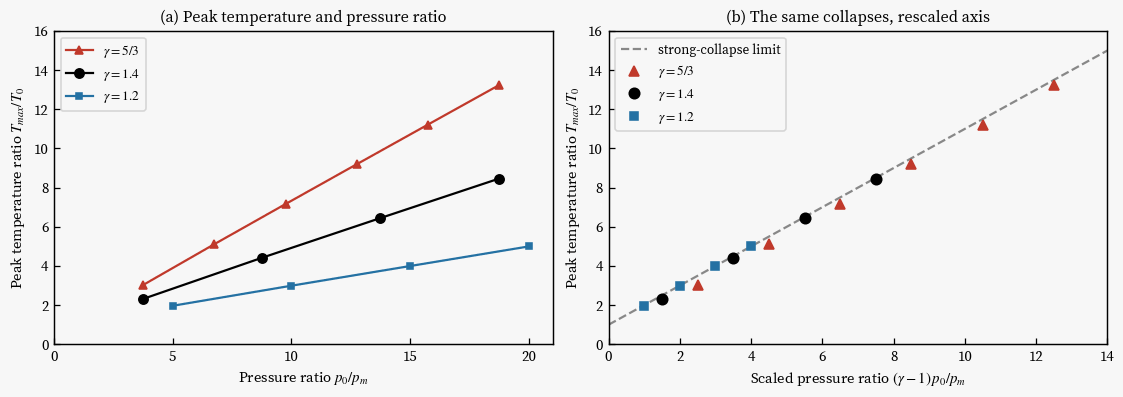

**Kofi:** Panel (b) tells me that the gas hardly matters. Multiply the pressure ratio by $\gamma-1$ and the three fans of panel (a) become one line. Take the leftmost red triangle and the second blue square from the left. Both bubbles peak at about three times their starting temperature, so I'd say they have shrunk by about the same amount.

**Nilufar:** I'd say one has shrunk far more than the other, and that panel (b) shows which.

**Kofi:** They're at the same height.

**Nilufar:** Yes, but compare each with the dashed line. The square sits on it. The triangle hangs clearly below.

**Kofi:** By half a unit. I took that for the scaling being approximate.

**Nilufar:** It is, and what it leaves out is the volume you're asking about. Each bubble starts at rest at its largest volume $V_m$, with gas at pressure $p_m$ and temperature $T_0$. The liquid far away stays at $p_0$ and pushes inward. By the time the bubble has shrunk to its smallest volume $V$, that push has done work $p_0(V_m-V)$. The liquid is at rest again, and in this model no heat escapes, so all the work is in the gas:

$$\frac{T_{max}}{T_0}=1+(\gamma-1)\frac{p_0}{p_m}\left(1-\frac{V}{V_m}\right).$$

**Kofi:** And the dashed line?

**Nilufar:** It drops $V/V_m$, as if the bubble closed completely. A point falls below the line because some volume is left, over which the liquid never got to push. So divide the vertical gap by the horizontal coordinate, and you have the remaining fraction of the volume.

**Kofi:** For the triangle, then, half a unit divided by 2.5. A fifth of the volume is left. The cube root of 0.2 is 0.58, so the radius has shrunk to a little under 60% of its starting value. For the square I can't see any gap.

**Nilufar:** Suppose you'd miss one smaller than 0.1. What does that allow?

**Kofi:** At a horizontal coordinate of 2, at most 5% of the volume. That's a radius below 37%. All right, the square has shrunk more. But how much more?

**Nilufar:** There the height takes over. Without heat loss, $TV^{\gamma-1}$ stays constant, so

$$\frac{V}{V_m}=\left(\frac{T_{max}}{T_0}\right)^{-1/(\gamma-1)}.$$

For $\gamma=1.2$ the exponent is $-5$.

**Kofi:** Three to the fifth is 243. The radius is down by a factor of 6.2, to 16%. And the triangle, with exponent $-1.5$, gives 0.19, which matches what I got from the gap. So two bubbles equally hot at their peak, one still more than half its original width, the other less than a fifth. Why such a difference?

**Nilufar:** With $\gamma=5/3$, as in a monatomic gas, all the added energy goes into the motion of the atoms from place to place, which is what temperature and pressure register. With $\gamma=1.2$, most of it goes into internal motions of the molecules. The same heating then takes much more work, and the gas has to be squeezed much further to receive it. Find the same two bubbles in panel (a) and compare the pressure ratios they needed.

**Kofi:** Could I use the gap on measured temperatures?

**Nilufar:** Not by itself. Escaping heat, or sound radiated into the liquid, would also put a point below the line. These are calculated collapses of a uniform ideal gas in an incompressible, frictionless liquid, without surface tension and with $p_0$ held constant. Only the leftover volume can open a gap here.

**Kofi:** Then the leftmost black circle should give me its smallest radius twice: once from its gap, once from its height with exponent $-2.5$.

**Nilufar:** Try it. If the two radii differ by more than your reading error, check whether you took the cube root.